# Residual spread after replica-based compensation

A core whose logic runs slow or fast as a whole can be pulled back by one shared control, here the back-gate voltage. The correction relies on replica circuits, which have errors of their own. This page derives how much spread is left.

**Conventions.** A path has delay $T=T_0(1+g+u)$, where $T_0$ is the mean over a population of cores at the reference back-gate bias.

- $g$ is the common relative shift of a core, with variance $G^2$ over the population.
- $u$ is the local relative deviation of the path, with variance $L^2$.
- Replica $i$ of the same core reads $y_i=g+e_i$, with error variance $s^2$, for $i=1,\dots,m$.
- $g$, $u$ and all $e_i$ have zero mean and are mutually uncorrelated; $G$, $L$ and $s$ are positive.
- The control adds one relative shift $c$ to every path and every replica of the core. Products of small deviations are dropped.

**Result.** The best correction that is linear in the readings leaves

$$
R_m=\frac{G^2s^2}{mG^2+s^2}
$$

as common variance, and $R_m+L^2$ as total variance of a path.

## Problem 1: one replica

A single reading $y=g+e$ sets the correction $c=-ay$. Find the gain $a$ that minimises the variance of the corrected common part $g+c$, and the variance left.

### Solution

The corrected common part is $g-a(g+e)=(1-a)g-ae$. Since $g$ and $e$ are uncorrelated,

$$
Q(a)=(1-a)^2G^2+a^2s^2 .
$$

Setting the derivative $-2(1-a)G^2+2as^2$ to zero gives

$$
a_1=\frac{G^2}{G^2+s^2}.
$$

The second derivative $2(G^2+s^2)$ is positive, so this is the minimum. With $1-a_1=s^2/(G^2+s^2)$,

$$
R_1=\frac{s^4G^2+G^4s^2}{(G^2+s^2)^2}=\frac{G^2s^2}{G^2+s^2}.
$$

The gain is below 1 because part of the reading is error. For $s=G$ the best gain is $1/2$, and half of the common variance remains.

## Problem 2: several replicas

Now $m$ replicas are read, and $c=b-\sum_i w_iy_i$ with free weights $w_i$ and a free constant $b$. Minimise the mean square of $g+c$.

### Solution

Let $W=\sum_i w_i$. Then

$$
g+c=b+(1-W)g-\sum_i w_ie_i .
$$

All random terms have zero mean and are uncorrelated, so the mean square is

$$
b^2+(1-W)^2G^2+s^2\sum_i w_i^2 .
$$

The constant contributes $b^2$, hence $b=0$. The sum of squares splits as

$$
\sum_i w_i^2=\frac{W^2}{m}+\sum_i\left(w_i-\frac Wm\right)^2 .
$$

At any fixed $W$, the last sum is smallest when all weights equal $W/m$. The best correction therefore uses the mean reading $\bar y=\frac1m\sum_i y_i$ with total gain $W$. What remains to be minimised is

$$
(1-W)^2G^2+W^2\,\frac{s^2}{m}.
$$

This is Problem 1 with $s^2$ replaced by $s^2/m$. The best total gain and the variance left are

$$
a_m=\frac{mG^2}{mG^2+s^2},\qquad R_m=\frac{G^2s^2}{mG^2+s^2}.
$$

The reciprocal shows how the replicas add up:

$$
\frac1{R_m}=\frac1{G^2}+\frac m{s^2}.
$$

Each replica adds $1/s^2$ to the inverse variance.

## Problem 3: what happens to the local part

Two paths of one core have local deviations $u$ and $u'$, uncorrelated with each other and each of variance $L^2$. Find the variances and the covariance of their corrected deviations. Show that no choice of $c$ brings the two paths closer together.

### Solution

The corrected deviations are

$$
x=(g+c)+u,\qquad x'=(g+c)+u' .
$$

The bracket contains $g$ and the replica errors, all uncorrelated with $u$ and $u'$. With the best correction,

$$
\operatorname{Var}x=\operatorname{Var}x'=R_m+L^2,\qquad \operatorname{Cov}(x,x')=R_m .
$$

The local variance enters with its full value. In the difference, the control cancels:

$$
x-x'=u-u',\qquad \operatorname{Var}(x-x')=2L^2 .
$$

This holds for every $c$, so a shared control cannot reduce the mismatch between paths.

The correlation coefficient of the two path delays changes from $G^2/(G^2+L^2)$ to $R_m/(R_m+L^2)$. Since $R_m<G^2$, it falls. A statistical timing run for compensated cores therefore needs the new common variance $R_m$ in its covariances as well as in its variances.

## Problem 4: a loop that nulls the replicas

A feedback loop shifts the control until the mean replica reading, taken with the control applied, is zero. The errors $e_i$ stay fixed while the loop settles.

1. Which common variance does this leave?
2. When is it worse than no correction?
3. What does a relative error $\delta$ in the assumed strength of the control cost, if the control is set once from the readings without feedback?

### Solution

Write $v=s^2/m$ for the error variance of the mean reading. For a general total gain $a$, completing the square gives

$$
Q(a)=(1-a)^2G^2+a^2v=R_m+(G^2+v)(a-a_m)^2 .
$$

**Part 1.** With the control applied, the replicas read $\bar y+c$ on average. Nulling this means $c=-\bar y$, which is gain $a=1$. The variance left is $Q(1)=v=s^2/m$. It exceeds the optimum by

$$
v-R_m=\frac{v^2}{G^2+v}.
$$

**Part 2.** No correction means $a=0$ and leaves $G^2$. The parabola is symmetric about $a_m$, so $Q(a)<G^2$ for $0<a<2a_m$. At $a=1$ this requires $v<G^2$. If $v>G^2$, the nulling loop increases the spread.

The nulling line stays close to the best-gain curve for small $v$, but crosses the level of no correction at $v=G^2$; the best gain stays below both for every $v>0$. Plotted is the common variance left by each choice of gain against the error variance $v$ of the mean reading, both in units of the fixed $G^2$.

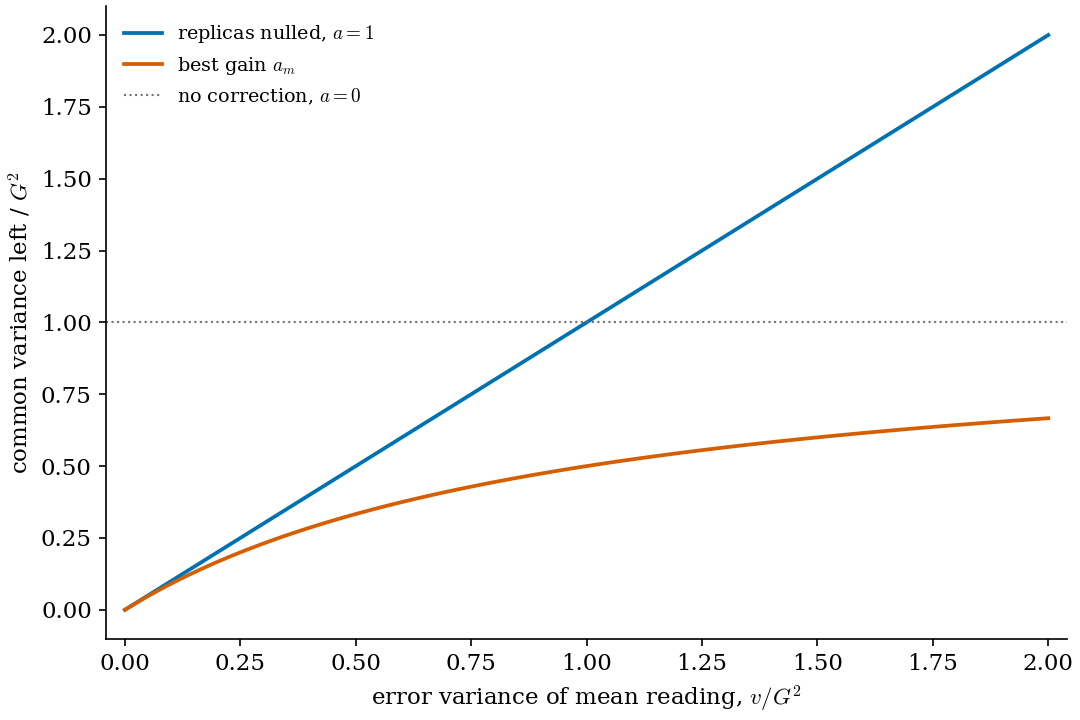

**Part 3.** If the control acts $(1+\delta)$ times as strongly as assumed, the gain becomes $(1+\delta)a_m$. The added variance is

$$
(G^2+v)\,\delta^2a_m^2=\frac{\delta^2G^4}{G^2+v}.
$$

Feedback removes this term if it has the right target. A loop that drives the mean replica reading from $\bar y$ to $(1-a_m)\bar y$ enforces $c=-a_m\bar y$ whatever the strength of the control, because replicas and paths respond alike.

## Problem 5: from stages to variances

A path has $n$ stages of equal nominal delay. The relative deviation of stage $j$ is $g+d_j$, where the $d_j$ have zero mean, variance $\sigma^2$ and no correlation with each other or with $g$. A replica has $r$ such stages of its own and a readout offset of variance $q^2$, uncorrelated with all else. Express $L^2$ and $s^2$, and find how many replicas bring the common variance down to the local one.

### Solution

The relative deviation of a chain is the average over its stages. The average of $n$ uncorrelated terms of variance $\sigma^2$ has variance $\sigma^2/n$, so

$$
L^2=\frac{\sigma^2}{n},\qquad s^2=\frac{\sigma^2}{r}+q^2 .
$$

The condition $R_m\le L^2$ reads $mG^2+s^2\ge G^2s^2/L^2$, which gives

$$
m\ge s^2\left(\frac1{L^2}-\frac1{G^2}\right).
$$

For $G\le L$ the right side is not positive, and no replica is needed. For a perfect readout, $q=0$, the condition becomes

$$
mr\ge n-\frac{\sigma^2}{G^2}.
$$

What counts then is the total number of replica stages, and fewer than $n$ can suffice.

With a readout offset, the error variance of the mean reading is

$$
v=\frac{\sigma^2}{mr}+\frac{q^2}{m}.
$$

At a fixed total $mr$, more and shorter replicas lower the second term and leave the first unchanged.

## Problem 6: the back gate as control

The core uses transistors in a thin, fully depleted silicon film between a front oxide and a buried oxide. Let $C_o$, $C_s$ and $C_b$ be the capacitances per area of front oxide, film and buried oxide. Find the shift of the threshold voltage with the back-gate voltage $V_B$, and from it the relative delay shift per volt.

Premises: the electrostatics is one-dimensional, and both gates behave as metals. Threshold means a fixed potential and a fixed charge at the front interface. The back interface holds no mobile charge. The stage delay follows

$$
t=\frac{K\,V_{DD}}{(V_{DD}-V_T)^{p}}
$$

with constants $K$ and $p$. Voltages are those of the n-channel device, counted from its source. The p-channel device is its mirror image and receives the opposite back-gate shift.

### Solution

Change the back-gate voltage by $\Delta V_B$ and restore threshold with a front-gate change $\Delta V_G$. The front potential is unchanged by definition; the back potential moves by $\Delta\psi$. The fixed charge in the film does not change, so the added field in each layer is uniform. Gauss's law at the back interface gives

$$
C_b(\Delta V_B-\Delta\psi)-C_s\,\Delta\psi=0,\qquad \Delta\psi=\frac{C_b}{C_s+C_b}\,\Delta V_B .
$$

At the front interface,

$$
C_o\,\Delta V_G+C_s\,\Delta\psi=0 .
$$

Hence $\Delta V_T=\Delta V_G=-\gamma\,\Delta V_B$ with

$$
\gamma=\frac{C_sC_b}{C_o(C_s+C_b)} .
$$

The delay law gives $d\ln t/dV_T=p/(V_{DD}-V_T)$. With $V_B$ counted from the reference bias, the relative delay shift to first order is $c=\kappa V_B$, where

$$
\kappa=-\frac{p\,\gamma}{V_{DD}-V_T}
$$

and $V_T$ is taken at the reference bias. A positive $V_B$ speeds the core up. Setting $c=-a_m\bar y$ yields the control law

$$
V_B=\frac{a_m\,\bar y}{|\kappa|} .
$$

## Problem 7: a silicon-on-insulator core

Apply the chain to a model core at 300 K with these data:

| Quantity | Value | Origin |
|---|---|---|
| static dielectric constant of silicon | 11.7 | compiled value, Ioffe Institute |
| dielectric constant of both oxides | 3.9 | assumed |
| film thickness | 7 nm | given |
| front oxide thickness | 1.5 nm | given |
| buried oxide thickness | 20 nm | given |
| supply voltage $V_{DD}$ | 0.8 V | given |
| threshold voltage $V_T$ at reference bias | 0.35 V | assumed |
| delay exponent $p$ | 1.4 | assumed |
| common spread $G$ | 5 % | assumed |
| stage spread $\sigma$ | 10 % | assumed |
| readout spread $q$ | 1 % | assumed |
| stages per path $n$ | 25 | given |
| stages per replica $r$ | 11 | given |
| replicas $m$ | 4 | given |

One core returns the readings 7.1 %, 3.2 %, 5.9 % and 4.6 %. Find its back-gate voltage, the spread left over the population, and the timing margin gained.

### Solution

**Variances.** Problem 5 gives a local path spread $L$ of 2 % and a replica error $s$ of 3.18 %. The bound on $m$ evaluates to 2.12, so 3 replicas are enough to bring the common spread down to the local one. The core has 4.

**Gain.** The best total gain $a_m$ is 0.908.

**Control strength.** Each layer capacitance is permittivity over thickness. This gives $\gamma$ = 0.0672 and $\kappa$ = −0.209 V⁻¹.

**Setting this core.** The mean reading is 5.20 %, so the core appears slow. The control law asks for $V_B$ = 0.226 V. A feedback loop reaches the same correction if it drives the mean replica reading to 0.477 %, not to zero.

**Check of the linear step.** The first-order delay change is −4.72 %. The full delay law, with the same threshold shift, gives −4.54 %. The difference is smaller than the common standard deviation left after correction.

**Control range.** The variance of $\bar y$ is $G^2+s^2/m$. The standard deviation of $V_B$ over the population is therefore

$$
\frac{a_m\sqrt{G^2+s^2/m}}{|\kappa|},
$$

which is 0.228 V.

**Spread left.** The table lists standard deviations; the total is the root of the summed squares. The fourth row assumes that the back gate acts 10 % more strongly than computed and that no feedback corrects this.

| Case | Common (%) | Local (%) | Total (%) |
|---|---|---|---|
| no correction | 5 | 2 | 5.39 |
| replicas nulled, $a=1$ | 1.59 | 2 | 2.55 |
| best gain $a_m$ | 1.51 | 2 | 2.51 |
| best gain, control too strong | 1.59 | 2 | 2.55 |
| limit $m\to\infty$ | 0 | 2 | 2 |

The local column is the same in every row, as Problem 3 requires. The correlation coefficient between two paths of a core falls from 0.862 to 0.364.

**Timing margin.** Let the clock period include a margin of three total standard deviations for a path. With the best gain, this margin shrinks from 16.2 % to 7.52 % of $T_0$. Even with unlimited replicas it would remain at 6 %, the share that belongs to the path itself. These figures describe the model core, since they rest on the assumed spreads and device parameters.